Square-root coarsening in a columnar film: a four-grain model

In the model of a columnar film used here, a grain whose axis lies along the film normal buries the tip of a neighbour that leans towards it. For a two-dimensional film with initial grain width d₀ and tilt spread a₀, the mean width d and the surviving tilt θ at thickness h ≥ d₀/a₀ are of order

d ~ √(d₀ a₀ h),  θ ~ √(d₀ a₀ / h).

A periodic cell of four grains, solved in closed form, matches both laws with a numerical factor of 1 just before each of its two removals. Between the removals its mean width stays within a factor of 2 of the estimate.

1. Premises and the general estimate

Tilts are measured in radians from the film normal, positive towards +x. The thickness h is the height of an untilted tip above the substrate. The mean width d is the film length divided by the number of grains that still have a live tip.

The estimate rests on three premises.

(a) The initial tilts are spread evenly: the fraction of grains with tilt magnitude up to θ is θ/a₀.
(b) The least tilted grains survive. If the largest surviving tilt is θ, the surviving fraction is θ/a₀, so d = d₀a₀/θ.
(c) At the limit of survival, the sideways drift of a tip, θh, equals c times the mean width, where c is a number of order one.

Putting (b) into (c) gives θh = c d₀a₀/θ. Hence

θ = √(c d₀a₀/h),  d = √(d₀a₀h/c).

Premise (b) needs θ ≤ a₀, so these formulas hold for h ≥ c d₀/a₀. With c = 1 they are the two laws above. The product dθ = d₀a₀ does not depend on h or on c.

2. How a straight grain buries a leaning one

Let every grain start from a point on the substrate and grow as a square crystal with one corner pointing along its axis. All facets advance at the same speed and stay flat up to a sharp corner. All tips then move at the same speed along their own axes.

Place an untilted grain at a distance D from a grain that leans towards it by θ. At thickness h the untilted tip has height h, and its facets fall away with slope 1. The leaning tip has height h cos θ and lies at horizontal distance D − h sin θ from the untilted tip. The facet above that point has height h − (D − h sin θ). The leaning tip is buried when the two heights agree:

h cos θ = h − D + h sin θ,

which gives the burial thickness

h_b = D/(sin θ + 1 − cos θ).

For small θ the denominator tends to θ, so θh_b → D. This is the contact rule in the small-tilt limit: a leaning tip dies when its drift θh has covered the distance to the straight tip. The straight tip survives because it is the higher one.

3. The four-grain cell

Put four grains in a periodic cell of length 4d₀. Grain 4, at x = 4d₀, is the periodic image of grain 0.

| grain | start | tilt |
| 0 | 0 | 0 |
| 1 | d₀ | −a₀ |
| 2 | 2d₀ | +a₀/2 |
| 3 | 3d₀ | +a₀ |

All four grains have tilt magnitudes up to a₀, and two of the four have magnitudes up to a₀/2. The cell therefore matches the even spread of premise (a) at these two tilts.

In the small-tilt limit the tips sit at x = start + tilt × h.

First removal. Grain 1 drifts left towards grain 0, and grain 3 drifts right towards grain 4. Each has to cover d₀ at the rate a₀, so both are buried at

h₁ = d₀/a₀.

Until then the gap between tips 1 and 2 is d₀ + 3a₀h/2, and the gap between tips 2 and 3 is d₀ + a₀h/2. Both gaps open, so grain 2 takes part in no contact at this stage.

Second removal. Grain 2 has to cover 2d₀ to reach grain 4, at the rate a₀/2. It is buried at

h₂ = 2d₀/(a₀/2) = 4d₀/a₀.

The complete solution is a staircase:

| thickness | live tips | d | largest tilt magnitude |
| h < h₁ | 4 | d₀ | a₀ |
| h₁ < h < h₂ | 2 | 2d₀ | a₀/2 |
| h > h₂ | 1 | 4d₀ | 0 |

The width doubles at h₁ and doubles again at h₂ = 4h₁. The exponent between the two removals is ln 2/ln 4 = 1/2, which is the square root.

4. Comparison with the general law

Just before the first removal, √(d₀a₀h₁) = d₀ and √(d₀a₀/h₁) = a₀. Just before the second, √(d₀a₀h₂) = 2d₀ and √(d₀a₀/h₂) = a₀/2. At both moments the cell has precisely these widths and largest tilts. The general law thus holds there with c = 1.

Between the removals, d stays at 2d₀ while the estimate rises from d₀ to 2d₀. The ratio of the two is

d/√(d₀a₀h) = 2/√u,  with u = a₀h/d₀ between 1 and 4.

It falls from 2 to 1. The corresponding ratio for the largest tilt, √u/2, rises from 1/2 to 1. In the language of premise (c), the factor c = θh/d = u/4 runs from 1/4 to 1. The product of width and largest tilt remains d₀a₀ on both steps before h₂.

The plot below shows the mean width in units of d₀ against u = a₀h/d₀, for the cell in the small-tilt limit and for the general law with c = 1, which applies from u = 1 onwards. The smooth curve meets the staircase at the end of each of its first two steps, at u = 1 and u = 4, and lies below it between the removals.

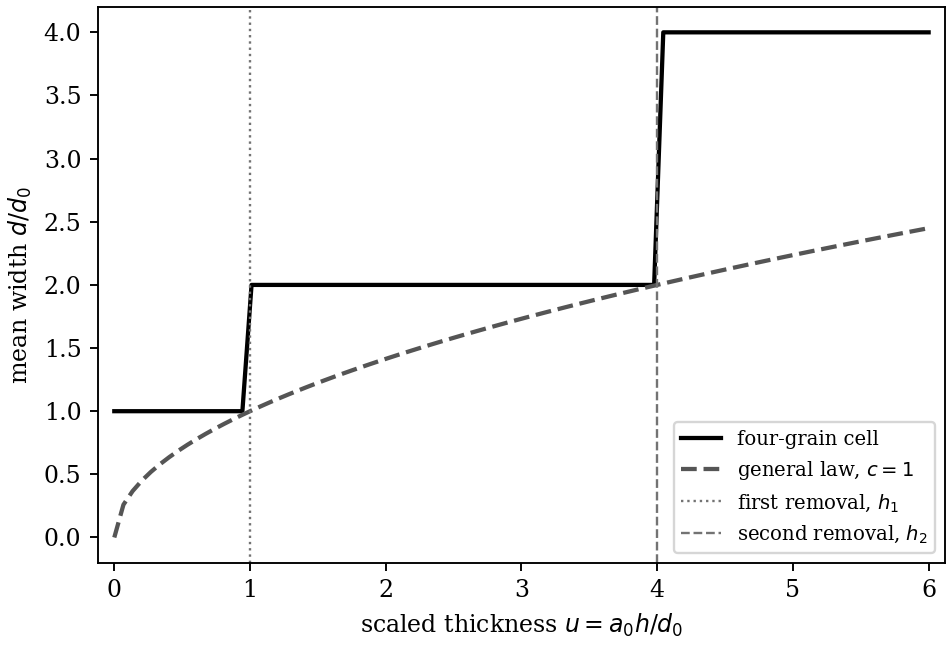

Averaged over ln h from h₁ to h₂, the width ratio is

(1/ln 4) ∫ (2/√u) du/u = 1/ln 2 = 1.44,

with the integral taken from u = 1 to u = 4. Between the removals of this cell, "of order" therefore means a factor between 1 and 2 for the width.

Beyond h₂ the one remaining grain has no tilt, so nothing is left to select. The comparison covers the cell from its first removal to its second.

5. Why the square root comes from an even tilt spread

The cell can also test the premise behind the exponent. Let the fraction of grains with tilt magnitude up to θ be (θ/a₀)^q, with q > 0. Premise (b) becomes d = d₀(a₀/θ)^q. With θ = d/h this gives

d^(1+q) = d₀(a₀h)^q,

so d grows as h^(q/(1+q)).

In the cell, half of the grains must now lie below the tilt r a₀ with r^q = 1/2, so r = 2^(−1/q). Give grain 2 this tilt. The first removal stays at h₁ = d₀/a₀, and the second moves to

h₂ = 2d₀/(r a₀) = 2^(1+1/q) d₀/a₀.

The width doubles over a thickness ratio 2^(1+1/q), so the exponent is 1/(1+1/q) = q/(1+q), the same as in the general law. An even spread, q = 1, gives 1/2. For q = 2, where small tilts are rarer, the exponent is 2/3.

6. Numbers for a thick electrode

Take a model of a columnar TiN electrode, with an assumed initial width d₀ = 2 nm and an assumed tilt spread a₀ = 0.05 rad. No material property of TiN enters, so the results belong to the model. Let each deposition cycle advance every facet by an assumed 0.05 nm. The corner of a square crystal moves √2 times as far as its facets, so an untilted tip rises by 0.0707 nm per cycle.

The small-tilt solution gives:

- First removal: h₁ = 40 nm, after about 566 cycles. The mean width goes from 2 nm to 4 nm.
- Second removal: h₂ = 160 nm, after about 2263 cycles. The mean width goes to 8 nm.

For an electrode of thickness 100 nm, which lies between the removals, the cell and the general law with c = 1 compare as follows:

- Mean width: 4 nm in the cell, 3.16 nm from √(d₀a₀h).
- Largest tilt: 0.0250 rad in the cell, 0.0316 rad from √(d₀a₀/h).

The width ratio is 1.26, inside the range from 1 to 2 found above.

7. What finite tilts change

The burial formula of section 2 gives the removals without the small-tilt limit. With D = d₀ and θ = a₀ the first comes at 39.0 nm, and with D = 2d₀ and θ = a₀/2 the second comes at 158 nm. Their ratio is 4.05 and tends to 4 as a₀ → 0.

A buried tip also leaves behind the outer flank of its grain. Let x be the distance from the straight tip, measured towards the leaning grain. The facet of the straight grain is z = h − x. The outer flank of the leaning grain is

z = h cos θ − m(x − D + h sin θ),  m = tan(π/4 − θ).

Setting the two equal and differentiating with respect to h gives the speed at which the straight grain overruns the flank:

dx/dh = (1 − cos θ + m sin θ)/(1 − m) = (cos θ + sin θ − 1)/(2 sin θ).

This tends to 1/2 for small θ. The valley at the far end of the flank lies, to leading order, midway between neighbouring tips and moves at a rate of order a₀. A flank of width w therefore disappears within an extra thickness 2w.

At h₁ the wider flank belongs to grain 1. Its tip is 5d₀/2 away from tip 2, so w = 5d₀/4 and the delay is 5d₀/2, or 5 nm. At h₂ the flank of grain 2 reaches halfway across a gap of 4d₀, so w = 2d₀ and the delay is 4d₀, or 8 nm. Relative to h₁ and h₂ these delays are 5a₀/2 and a₀. Both vanish as a₀ → 0, and counting live tips then becomes the same as counting grains at the surface.

8. Worked exercise

Question. The tilt spread is halved to 0.0250 rad, while d₀ and the thickness of 100 nm stay the same. What happens to the mean width in the small-tilt solution, and what does the general law predict?

Answer. Both removals move to twice their thickness, 80 nm and 320 nm. The electrode still lies between them, so the cell keeps d = 4 nm. The general law with c = 1 falls by a factor √2 to 2.24 nm. The ratio rises to 1.79, still between 1 and 2. The width in the staircase changes only when a removal crosses the film thickness, whereas the width in the square-root law changes continuously with the spread.

For process planning within this model, the square root means that a second doubling of the column width needs four times the thickness, and four times the cycles, of the first. Halving d₀ at fixed a₀ and h lowers the estimated width by √2.